# Which way, and how far, does a clamped two-phase film respond?

## Question

I am modelling a BiFeO₃ film on LaAlO₃ in which a rhombohedral-like phase ($r$) and a tetragonal-like phase ($t$) lie side by side. Both have the same fixed composition, so I count one component. With two phases and one mechanical condition held fixed, I expected coexistence at a single temperature. My energy minimisation gives a mixture over a whole range of temperatures instead.

All parameters are assumed values for a model film, not data for the real material:

- elastic modulus $E$ = 100 GPa, the same in both phases
- transformation strain from $r$ to $t$ along the film, $\varepsilon_t$ = −0.02, a contraction
- entropy of $t$ minus entropy of $r$, $\Delta s$ = 0.2 J cm⁻³ K⁻¹, independent of temperature
- temperature at which the unstressed phases have equal free energy, $T_0$ = 700 K
- strain imposed by the substrate, $\varepsilon$ = −0.03, measured from unstressed $r$

I start at $T_r$ = 500 K and change one thing at a time, returning to the start in between:

1. heat the film by 20 K;
2. make the imposed strain more compressive, −0.032;
3. put a compliant layer between film and substrate;
4. use a substrate that expands more than the film on heating;
5. hold the stress fixed instead of the strain;
6. let the substrate grip every domain separately, instead of fixing the total length.

What are the sign and the size of each effect on the $t$ fraction and on the coexistence range?

## Answer

Your minimisation is right. Fixing the strain does not fix the stress, and the stress is what has to match the temperature when two phases coexist. That one fact predicts most of your answers before any calculation.

### The model and its result

Take one direction $x$ along the film, and keep the stress and strain along $x$ alone. Tension and extension are positive. The domains follow one another along $x$ and transmit the same stress $\sigma$. In cases 1, 2 and 4 the substrate fixes their total length at each temperature, but not the length of each domain; in case 3 it fixes only the combined elongation of film and layer. Elasticity is linear, domain boundaries carry no energy, and the film reaches equilibrium. Except in case 4, thermal expansion is left out.

Let $z$ be the fraction of $t$. An $r$ domain has strain $\sigma/E$, and a $t$ domain has strain $\varepsilon_t+\sigma/E$. Averaging over the length gives

$$\varepsilon = z\varepsilon_t+\frac{\sigma}{E},\qquad \sigma=E(\varepsilon-z\varepsilon_t).$$

Measure free energy per unit reference volume from that of unstressed $r$ at the same temperature. With $\Delta g=g_t-g_r$ for the unstressed phases,

$$g(z)=z\,\Delta g(T)+\frac{E}{2}(\varepsilon-z\varepsilon_t)^2 .$$

Its slope is $\Delta g-\varepsilon_t\sigma$, and its second derivative is $E\varepsilon_t^2>0$. A zero of the slope between $z=0$ and $z=1$ is therefore the minimum, and there

$$\sigma=\frac{\Delta g(T)}{\varepsilon_t},\qquad z=\frac{\varepsilon}{\varepsilon_t}-\frac{\Delta g(T)}{E\varepsilon_t^2}.$$

If the second formula gives less than 0, the film is all $r$; if it gives more than 1, the film is all $t$.

Constant $\Delta s$ means $\Delta g=-\Delta s\,(T-T_0)$. Since $\Delta s$ is positive here,

$$z=\frac{\varepsilon}{\varepsilon_t}+\frac{T-T_0}{W},\qquad W=\frac{E\varepsilon_t^2}{\Delta s}.$$

The $t$ phase first appears at $T_1=T_0-(\varepsilon/\varepsilon_t)W$, and the last $r$ disappears at $T_2=T_1+W$. For either sign of the entropy difference, the width of the range is $E\varepsilon_t^2/|\Delta s|$.

For your film, $E\varepsilon_t^2$ is 40.0 J cm⁻³ and $W$ is 200 K. Coexistence runs from 400 K to 600 K. At your starting temperature $z$ is 0.50 and the stress is −2.00 GPa, a compression.

### What happened to the phase rule

Count with temperature and stress as the two intensive variables. One component and two phases leave $1-2+2=1$ degree of freedom, which is the line $\sigma=\Delta g(T)/\varepsilon_t$. Fixing $\sigma$ uses up this freedom and selects one temperature. Fixing $\varepsilon$ does not, because the film can meet the imposed length by adjusting $z$ while $\sigma$ follows the line. The count that fails is the one that treats an imposed strain as if it were an imposed stress.

The same result appears as a convex hull. Insert the equilibrium $z$ into $g$ and the energy becomes

$$g_{\min}(\varepsilon)=\sigma\varepsilon-\frac{\sigma^2}{2E},\qquad \sigma=\frac{\Delta g}{\varepsilon_t}.$$

At fixed temperature this is a straight line in $\varepsilon$. It is the common tangent of the two single-phase parabolas, $E\varepsilon^2/2$ for $r$ and $\Delta g+E(\varepsilon-\varepsilon_t)^2/2$ for $t$. The mixture occupies the strains between the two points of contact.

Now the changes.

### 1. Heating by 20 K

**Reasoning.** Heating favours $t$, the phase with more entropy. Converting some $r$ into $t$ shortens the unstressed length of the film and brings it closer to the imposed length, so the compression weakens. Below $T_0$ it is this compression that stabilises $t$. The conversion therefore removes part of its own support and stops at a new balance. Expect somewhat more $t$ and a weaker compression.

**Calculation.** At fixed strain,

$$\delta z=\frac{\delta T}{W},\qquad \delta\sigma=-\frac{\Delta s}{\varepsilon_t}\,\delta T .$$

The fraction rises by 0.10, to 0.60. Because $\varepsilon_t$ is negative, $\delta\sigma$ is positive: the stress goes from −2.00 GPa to −1.80 GPa.

### 2. A more compressive substrate

**Reasoning.** The temperature has not changed, so the stress at which the phases coexist has not changed either. The film cannot answer the extra compression with extra stress as long as both phases remain. It has to answer by transforming, and the phase that shortens it is $t$. Expect more $t$ at the same stress. Since compression now supplies more of the drive towards $t$, less heat is needed, and the coexistence range moves down in temperature. Its width contains no $\varepsilon$ and should stay as it was.

**Calculation.** At fixed temperature,

$$\delta z=\frac{\delta\varepsilon}{\varepsilon_t},\qquad \delta T_1=\delta T_2=-W\,\frac{\delta\varepsilon}{\varepsilon_t}.$$

Going from −0.03 to −0.032 raises $z$ by 0.10, to 0.60. The range moves by −20.0 K and now runs from 380 K to 580 K.

This change and the previous one give the same fraction. They differ in the stress, which changes on heating and stays put here.

### 3. A compliant layer under the film

**Reasoning.** Model the layer as a spring in series with the film, with the strain still imposed at the far end of the spring. The layer takes up part of the misfit. At the old fraction, the film would then be under less compression than $t$ needs at this temperature. Some $t$ reverts to $r$, which lengthens the unstressed film and restores the compression. Expect less $t$ at your starting temperature. A softer constraint also lets the stress vary less as $z$ changes, so the coexistence range should become narrower.

**Calculation.** Let the layer stiffness be $K$, the stress divided by the layer's elongation per unit film length. The strains add to $\varepsilon=z\varepsilon_t+\sigma/E+\sigma/K$, and the elastic energy of film and layer together is $\tfrac12E'(\varepsilon-z\varepsilon_t)^2$ with

$$\frac1{E'}=\frac1E+\frac1K .$$

The earlier formulas for $z$, $W$, $T_1$ and $T_2$ hold with $E'$ in place of $E$. For an assumed $K$ of 400 GPa, $E'$ is 80.0 GPa. The width falls to 160 K, and the range runs from 460 K to 620 K. At 500 K the fraction drops from 0.50 to 0.25. The stress is again −2.00 GPa, since both phases are still present.

The limit $K\to0$ at fixed $\varepsilon$ gives $E'\to0$. The width then vanishes, and both ends of the range move to $T_0$, the transition temperature of the unstressed film.

### 4. A substrate that expands more than the film

**Reasoning.** Choose the new substrate so that it imposes the same strain at $T_r$. Nothing changes there. On heating, the substrate stretches the film relative to its natural length and removes some compression, which favours $r$. The higher entropy of $t$ pulls the other way. Expect $t$ to grow more slowly with temperature and the coexistence range to become wider.

**Calculation.** Let $\beta$ be the expansion coefficient of the substrate minus that of the film, with the same film value for both phases. The strain measured from unstressed $r$ at each temperature is now $\varepsilon+\beta(T-T_r)$. Hence

$$\frac{dz}{dT}=\frac1W+\frac{\beta}{\varepsilon_t},\qquad W_\beta=\frac{W}{1+\beta W/\varepsilon_t},$$

where the width formula applies while its denominator is positive.

With an assumed $\beta$ of 10⁻⁵ K⁻¹, the width rises from 200 K to 222 K. The range is 389 K to 611 K. Heating by 20 K now raises $z$ by 0.090, compared with 0.10 before.

The formula also shows where the sign would turn. For $\beta$ above $-\varepsilon_t/W$, which is 1.00 × 10⁻⁴ K⁻¹ here, heating would reduce the $t$ fraction.

### 5. Fixed stress instead of fixed strain

**Reasoning.** Hold the stress at its starting value and let the length of the film adjust. Converting $r$ into $t$ still shortens the film, but the load follows and the compression does not weaken. The feedback that stopped the conversion in case 1 is gone. Once heating favours $t$ at this stress, it favours complete conversion. Expect a sharp transition at one temperature.

**Calculation.** At an applied stress $\sigma_a$, the quantity to minimise over both $\varepsilon$ and $z$ is $g-\sigma_a\varepsilon$. Minimising over strain gives $\varepsilon=z\varepsilon_t+\sigma_a/E$, which leaves

$$\phi(z)=z(\Delta g-\sigma_a\varepsilon_t)-\frac{\sigma_a^2}{2E}.$$

This is linear in $z$. Its minimum lies at $z=0$ or $z=1$ unless the bracket vanishes, which happens at

$$T_\sigma=T_0-\frac{\sigma_a\varepsilon_t}{\Delta s}.$$

For $\sigma_a$ = −2.00 GPa this is 500 K, your starting temperature. There every $z$ has the same energy, so a film prepared with $z$ = 0.50 may keep that fraction. Heating by 20 K takes it to $z=1$, a rise of 0.50 instead of 0.10.

### 6. Every domain gripped separately

**Reasoning.** The strain is imposed again, so one might expect the coexistence range to return. But each domain now has the substrate's strain whatever its neighbours do. Converting one domain changes its own stress and leaves the stress in the others alone. There is no shared compression to relieve, hence no feedback between the total fraction and the next conversion. Expect one transition temperature, as at fixed stress.

**Calculation.** Both phases now have total strain $\varepsilon$, so the energy is

$$h(z)=(1-z)\frac{E\varepsilon^2}{2}+z\left[\Delta g+\frac{E}{2}(\varepsilon-\varepsilon_t)^2\right].$$

This too is linear in $z$. Setting its slope to zero gives $\Delta g=E\varepsilon_t\varepsilon-E\varepsilon_t^2/2$, or

$$T_c=T_0-\frac{\varepsilon}{\varepsilon_t}W+\frac W2=\frac{T_1+T_2}{2}.$$

The transition sits in the middle of the original range, at 500 K. The $r$ domains then carry −3.00 GPa and the $t$ domains −1.00 GPa. Heating by 20 K again makes $t$ the stable phase throughout.

Comparing the two energies at the same $z$ shows what was lost:

$$h(z)-g(z)=\frac{E\varepsilon_t^2}{2}\,z(1-z).$$

This penalty for unequal stresses has second derivative $-E\varepsilon_t^2$, which cancels the curvature of $g$. In this model, then, the coexistence range needs a stress that the domains share and that changes as $r$ converts to $t$.

### The results side by side

The last column starts from the fraction in the second column. For the two sharp transitions it starts from a film prepared with $z$ = 0.50.

| Condition | $z$ at 500 K | Coexistence (K) | Change of $z$ on heating by 20 K |
|---|---|---|---|
| Starting film | 0.50 | 400 to 600 | +0.10 |
| More compressive substrate | 0.60 | 380 to 580 | +0.10 |
| Compliant layer | 0.25 | 460 to 620 | +0.125 |
| Substrate with larger expansion | 0.50 | 389 to 611 | +0.090 |
| Fixed stress | undetermined | 500 | +0.50 |
| Each domain gripped | undetermined | 500 | +0.50 |

To predict the sign in cases 1 to 4, compare the stress at the old phase fraction with the stress that coexistence requires at the film's temperature. To predict whether the response is gradual or sharp, ask whether converting one domain changes the stress felt by the others.

The distinction between a gradual and a sharp response is drawn here as the equilibrium fraction $z$ against temperature, with $E$ = 100 GPa, $\varepsilon_t$ = −0.02, $\Delta s$ = 0.2 J cm⁻³ K⁻¹ and $T_0$ = 700 K held fixed, and the changed strain, $K$ and $\beta$ as in cases 2 to 4. The more compressive substrate shifts the starting ramp to lower temperature without changing its slope, the compliant layer makes it steeper, and the larger substrate expansion makes it shallower. The vertical line at 500 K marks the jump from all $r$ to all $t$ when the stress is held at −2.00 GPa or each domain is gripped separately at $\varepsilon$ = −0.03.

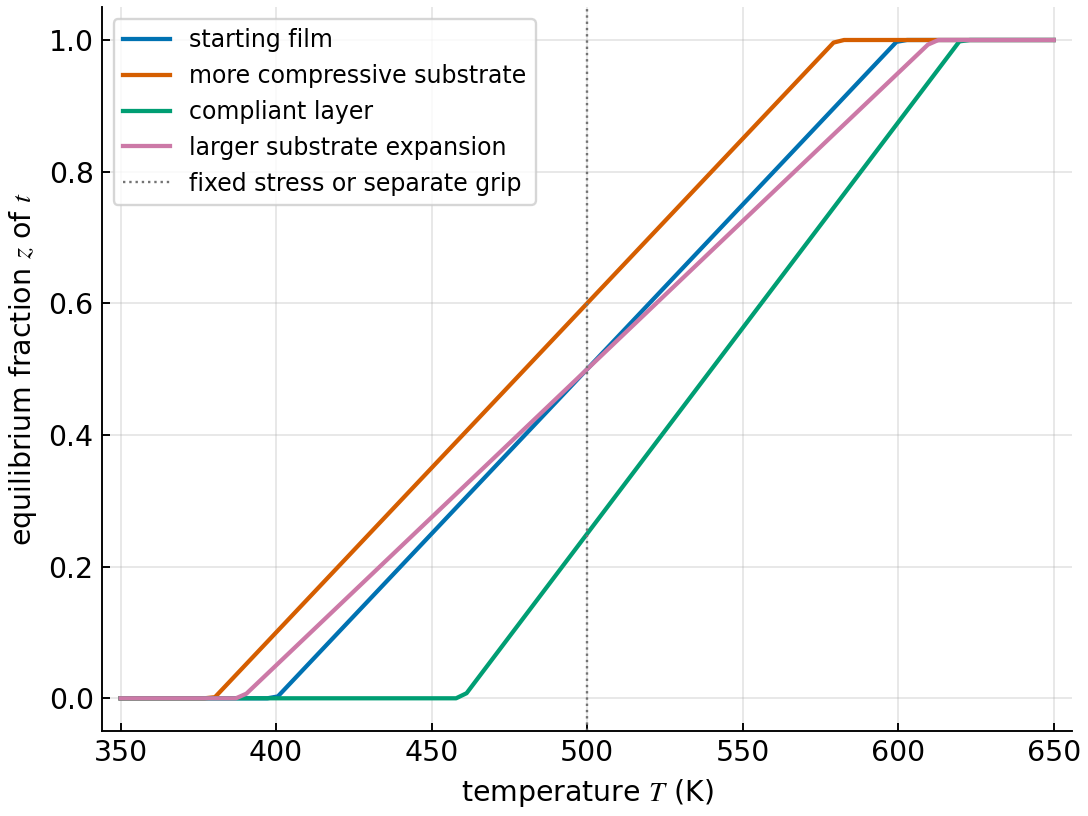

